Bond dimensions of geminal wavefunctions: a wrong count and its repair

An antisymmetrized geminal power (AGP) of N electron pairs can be written as a matrix product state (MPS) of bond dimension N + 1. The conclusion that it needs this dimension at every cut is wrong, and the attempt below reaches it through one faulty line.

Conventions

Take K orthonormal spatial orbitals in a row. Each is a site with four states: empty, spin up, spin down and doubly occupied. The pair operators P†(i) = a†(i↑) a†(i↓) commute with one another and square to zero, so reordering them brings no signs. For real, nonzero coefficients η_i and 0 < N < K, the AGP is

|Ψ⟩ = (1/N!) [Σ_i η_i P†(i)]^N |vac⟩ = Σ_A Π_(i∈A) η_i P†(i) |vac⟩,   (1)

where A runs over the sets of N orbitals. Moving one electron between two orbitals leaves singly occupied sites, which (1) lacks. The one-particle density matrix is therefore diagonal, and the orbitals are natural orbitals.

Put x_i = η_i² and define the elementary symmetric polynomials e_m of a set of orbitals by

Π_i (1 + x_i z) = Σ_m e_m z^m.   (2)

Then ⟨Ψ|Ψ⟩ = e_N(all). Let J be the square matrix with indices 0, …, N that has ones at the positions (m, m + 1) and zeros elsewhere. The bidiagonal matrices M_i = 1 + η_i P†(i) J generate the state:

|Ψ⟩ = (M_1 M_2 … M_K)_(0,N) |vac⟩.   (3)

An empty site leaves the matrix index unchanged, while a filled site raises it by one and supplies η_i, so the index counts pairs.

Cut k separates the first k sites (left) from the other K − k (right). By the Schmidt decomposition, the smallest bond dimension D_k of an open-boundary MPS at this cut equals the Schmidt rank. Equation (3) proves D_k ≤ N + 1.

The example is a model chain of five H₂ molecules, each with a bonding orbital g and an antibonding orbital u, so that K = 10 and N = 5. The site order is g1, u1, g2, u2, …, g5, u5. We take η = 1 for every g and η = −t for every u, with the assumed value t = 0.3. The weights computed below belong to this model; the ranks hold for any nonzero η_i.

The wrong attempt

(W1) Cutting the product (3) at bond k gives

|Ψ⟩ = Σ_(m=0…N) |L_m⟩ |R_(N−m)⟩,

where |L_m⟩ is the sum (1) for m pairs in the left orbitals and |R_(N−m)⟩ is that for N − m pairs in the right orbitals.

(W2) States with different pair numbers are orthogonal. The squared norms are e_m(left) and e_(N−m)(right).

(W3) Each squared norm is a sum of products of the positive numbers x_i, so it is positive for every m from 0 to N.

(W4) After normalization, (W1) is thus a Schmidt decomposition with N + 1 nonzero terms:

D_k = N + 1 at every cut.   (wrong)

For the five molecules this gives D_k = 6 at all nine cuts.

The symptom

At k = 1 the left block is a single orbital with four states. The coefficient matrix across the cut has four rows and cannot have rank 6. Since (1) contains no singly occupied site, two of these rows vanish, and the rank is at most 2.

Counting pair configurations in this way excludes rank 6 at k = 1, 2, 8 and 9. It does not expose the error at k = 3, where the left block has eight configurations. There the overlap matrix of the states |L_m⟩ does: expanding (1 + z)²(1 + t²z) gives

⟨L_m|L_m′⟩ = diag(1, 2 + t², 1 + 2t², t², 0, 0).

The normalization in (W4) would divide by zero twice. Diagonalizing the 8 × 8 reduced density matrix built directly from the amplitudes (1) confirms the loss of two terms. Its nonzero eigenvalues are four in number: 0.636, 0.260, 0.0899 and 0.0139.

The faulty line

Lines (W1) and (W2) are correct, and the fault is in (W3). For k orbitals the polynomial (2) has degree k. When m > k, the sum e_m(left) has no terms and equals zero, because k orbitals cannot hold more than k pairs. Likewise e_(N−m)(right) vanishes when N − m > K − k. The attempt overlooks the limit min(k, K − k) that the shorter block sets near either end of the chain.

The mended derivation

A term of (W1) survives if and only if both blocks can hold their pairs, that is, 0 ≤ m ≤ k and 0 ≤ N − m ≤ K − k. Together these conditions give the window

max(0, N − K + k) ≤ m ≤ min(N, k).   (4)

Within the window both norms are nonempty sums of positive terms, and the argument of (W4) applies. The Schmidt weights, the squares of the Schmidt coefficients of the normalized state, are

w_m = e_m(left) e_(N−m)(right) / e_N(all).   (5)

They sum to one, since the polynomial (2) of all orbitals is the product of the left and right polynomials.

The window contains min(N, k) + min(0, K − k − N) + 1 integers. A sum of two minima is the minimum of the four pairwise sums, which here are N, K − k, k and K − N. Hence

D_k = 1 + min(k, K − k, N, K − N).   (6)

The bound N + 1 is reached if and only if N ≤ k ≤ K − N.

The plot below shows (6) for K = 10 orbitals as lines joining the integer cuts, with points that count the nonzero weights (5) of the five molecules. For their N = 5 pairs, D_k rises by one per site from either end and meets the wrong count of 6 only at the central cut. With N = 3 pairs in the same orbitals, it levels off at N + 1 = 4 from k = 3 to k = 7.

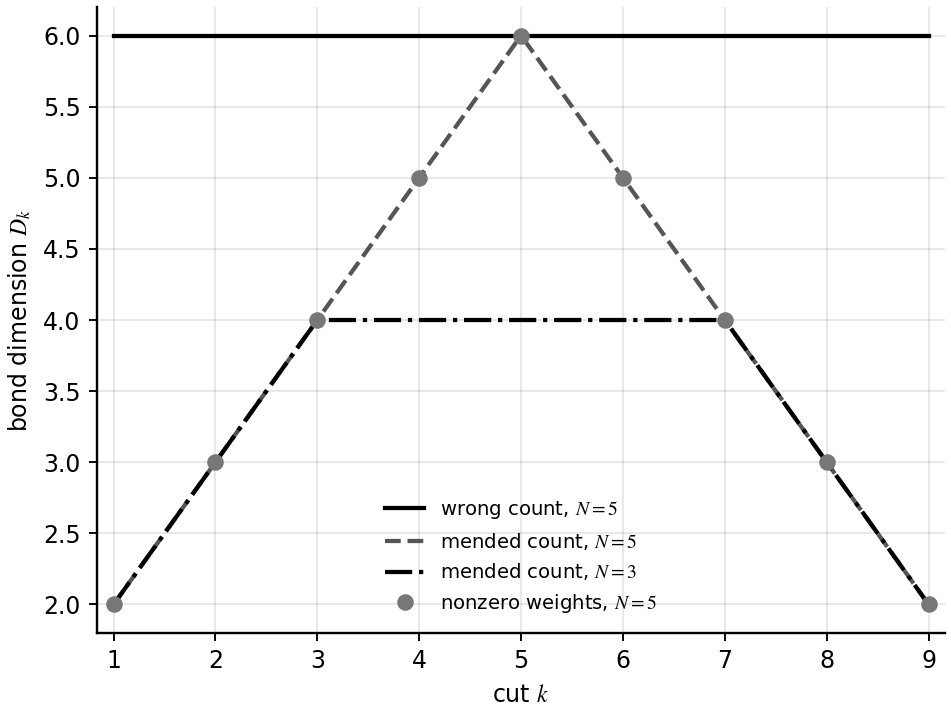

To build an MPS with these dimensions, delete from each M_i the rows and columns outside the windows of its two bonds. The running pair count of every configuration in (1) stays inside (4), so no amplitude changes. The remaining matrices are rectangular blocks of the bidiagonal ones, of size D_(i−1) × D_i, with D_0 = D_K = 1.

The size of the error

For the five molecules, (6) becomes D_k = 1 + min(k, 10 − k):

cut k        1  2  3  4  5  6  7  8  9
wrong D_k    6  6  6  6  6  6  6  6  6
mended D_k   2  3  4  5  6  5  4  3  2
surplus      4  3  2  1  0  1  2  3  4

The wrong count agrees with (6) at the central cut and fails at the other eight, by a factor of 3 at the outermost ones. Of the 54 Schmidt terms it claims over all cuts, 20 have zero weight. For the first five cuts, (5) gives the following weights, listed from w_0 to w_5:

k = 1:  0.198,  0.802,  0,  0,  0,  0
k = 2:  0.138,  0.723,  0.138,  0,  0,  0
k = 3:  0.0139,  0.260,  0.636,  0.0899,  0,  0
k = 4:  0.00641,  0.182,  0.623,  0.182,  0.00641,  0
k = 5:  1.76 × 10⁻⁴,  0.0198,  0.274,  0.592,  0.112,  0.00196

The row k = 3 reproduces the four eigenvalues found above. The entanglement entropy −Σ_m w_m ln w_m is at most ln D_k. At k = 1 the wrong count puts this ceiling at ln 6 = 1.79, whereas it is ln 2 = 0.693; the model's entropy there is 0.498.

The surplus leaves the state (3) unchanged but enlarges its representation. Stored as dense tensors with four states per site, an MPS has T = 4 Σ_(i=1…K) D_(i−1) D_i entries. For K = 2N the two counts give

T(wrong) = 4[2(N + 1) + (2N − 2)(N + 1)²] = 8N²(N + 1),

T(mended) = 8 Σ_(i=1…N) i(i + 1) = 8N(N + 1)(N + 2)/3.

For five molecules these are 1200 and 560 entries, a ratio of 3N/(N + 2) = 2.14. The ratio tends to 3 as molecules are added, because at K = 2N the two end regions extend to the central cut.

The same limit in perfect pairing

The perfect-pairing state gives each molecule a its own geminal:

|Ψ_PP⟩ = Π_(a=1…5) [P†(ga) − t P†(ua)] |vac⟩.

A geminal with both orbitals on one side of a cut contributes a factor 1 to the Schmidt rank. A geminal that straddles the cut contributes two terms, with weights 1/(1 + t²) and t²/(1 + t²). Ranks multiply in a tensor product, so p straddling geminals give D_k = 2^p. In the order g1, u1, g2, u2, … this means D_k = 2 within a molecule and D_k = 1 between molecules.

Each straddling geminal needs one orbital on each side, so p ≤ min(k, K − k). The order g1, …, g5, u1, …, u5 attains this limit at every cut. Taking all five geminals to straddle throughout would repeat the slip and give D_k = 32 at every cut. The correct result for this order is D_k = 2^min(k, 10 − k), which is 32 at the centre and 2 at the outermost cuts, where the slip overestimates it by a factor of 16.